# Divacancy dissociation rate from detailed balance

## Statement

Let single vacancies V pair through V + V ⇌ V₂ in a crystal with site density $N_s$, each site having $z$ nearest neighbours. If pairing is limited by diffusion, the dissociation rate per divacancy is

$$k_d=\frac{8\pi R D_V N_s}{z}\,e^{-E_b/k_BT}.$$

Here $R$ is the capture radius and $D_V$ the diffusion coefficient of a single vacancy. The binding energy $E_b>0$ is the energy of two separated vacancies minus that of the divacancy.

**Premises.** Vacancies and divacancies are dilute. Vacancies diffuse independently and isotropically, do not interact beyond $R$, and pair at once on reaching the separation $R$. The pairing flux is steady. Vibrational and spin factors are set to one. The rate coefficients keep their equilibrium values when the concentrations depart from equilibrium.

## Proof

**Pairing.** The mean-square displacements of two independent vacancies add, so their relative diffusion coefficient is $2D_V$. Around one vacancy, the steady concentration of the others that vanishes at $R$ and tends to $C_V$ far away is

$$C(r)=C_V\left(1-\frac{R}{r}\right).$$

The inward flux is therefore

$$4\pi R^2\,(2D_V)\,C'(R)=8\pi R D_V C_V .$$

Multiplication by $C_V$ counts each pair twice. The number of pairing events per volume and time is thus $4\pi R D_V C_V^2$.

**Equilibrium.** Let $\lambda$ be the statistical weight of an isolated vacancy on a given site. Each nearest-neighbour pair of sites is shared by two sites, so there are $zN_s/2$ such pairs per volume. In the dilute limit

$$C_V=N_s\lambda,\qquad C_{2}=\frac{zN_s}{2}\,\lambda^2e^{E_b/k_BT},$$

and elimination of $\lambda$ gives

$$\frac{C_{2}}{C_V^2}=\frac{z}{2N_s}\,e^{E_b/k_BT}.$$

**Detailed balance.** At equilibrium, dissociation and pairing events are equally frequent:

$$k_dC_{2}=4\pi R D_V C_V^2 .$$

Division by $C_2$ gives the stated rate. ∎

## Question of response

A model of divacancies in silicon is held at 573.15 K. The diamond structure has $z=4$. The assumed parameters are $N_s=$ 5 × 10²² cm⁻³, $R=$ 0.5 nm and $E_b=$ 1.6 eV. The diffusion coefficient is

$$D_V=D_0e^{-E_m/k_BT},$$

with assumed $D_0=$ 0.001 cm²/s and migration energy $E_m=$ 0.4 eV. All numerical results below belong to this model.

How does $k_d$ respond when one of the following is changed and the other parameters are held fixed?

1. The temperature rises by 20 K.
2. The binding energy rises by 0.1 eV.
3. The migration energy rises by 0.1 eV.
4. The capture radius doubles.
5. The vacancy concentration doubles.

### Prediction by reasoning

**1. Temperature: faster.** Heating raises both $D_V$ and the Boltzmann factor for unbinding. Their exponents add, so the activation energy is $E_b+E_m$. For a rise $\Delta T$,

$$\ln\frac{k_d(T+\Delta T)}{k_d(T)}=\frac{E_b+E_m}{k_BT}\,\frac{\Delta T}{T+\Delta T}.$$

Replacing the last denominator by $T$ gives an upper bound of 1.41 for this logarithm. The rate therefore grows by less than a factor of 4.11.

**2. Binding energy: slower.** The rate is multiplied by $e^{-\Delta E/k_BT}$. The increase $\Delta E$ exceeds $2k_BT$, so the rate falls by more than a factor $e^2$.

**3. Migration energy: slower by the same factor.** The two energies enter $k_d$ through their sum. They differ in their effect on equilibrium: stronger binding multiplies $C_2/C_V^2$ by 7.57, whereas a higher migration energy leaves this ratio unchanged.

**4. Capture radius: twice as fast.** A larger radius speeds up pairing but does not enter the equilibrium ratio. Dissociation must speed up by the same factor to preserve that ratio.

**5. Vacancy concentration: no change.** The rate per divacancy does not contain $C_V$. The pairing rate per volume, proportional to $C_V^2$, becomes four times as large.

### Calculation

For a constant dissociation probability per time, the mean time to dissociation is $1/k_d$. Inserting each changed value into the full formula gives:

| Case | $k_d$ (s⁻¹) | Factor | $1/k_d$ (s) |
|---|---:|---:|---:|
| Reference | 4.07 × 10⁻⁵ | 1 | 2.46 × 10⁴ |
| 1. Higher temperature | 1.60 × 10⁻⁴ | 3.92 | 6270 |
| 2. Stronger binding | 5.38 × 10⁻⁶ | 0.132 | 1.86 × 10⁵ |
| 3. Higher migration energy | 5.38 × 10⁻⁶ | 0.132 | 1.86 × 10⁵ |
| 4. Doubled capture radius | 8.15 × 10⁻⁵ | 2 | 1.23 × 10⁴ |
| 5. Doubled vacancy concentration | 4.07 × 10⁻⁵ | 1 | 2.46 × 10⁴ |

The calculated factors confirm the predicted signs and bounds. In this model, the temperature rise shortens the mean time to dissociation, while either energy increase lengthens it by a factor of 7.57.

How much heating would offset the higher binding or migration energy? The plot shows $k_d$ against temperature for the reference energies and for either energy raised by 0.1 eV, with $R=$ 0.5 nm and the other parameters held fixed; the horizontal line marks the reference rate at 573.15 K. The curve for the raised energy reaches this line at about 602 K, so a rise of about 29 K restores the original rate.

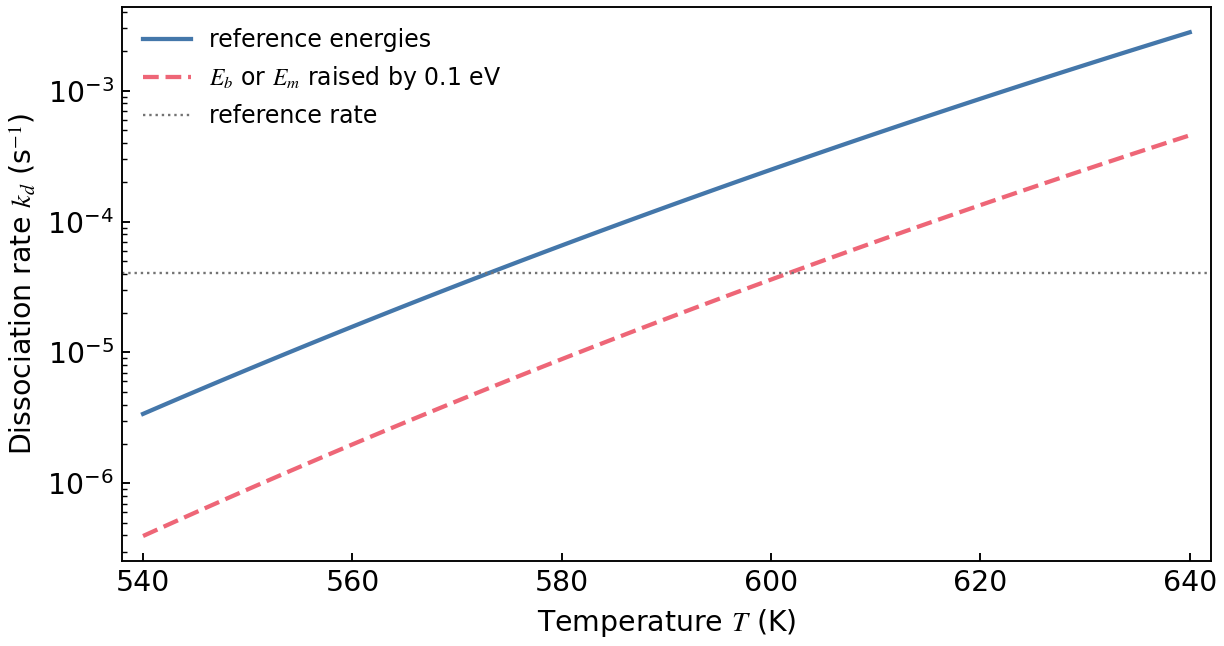

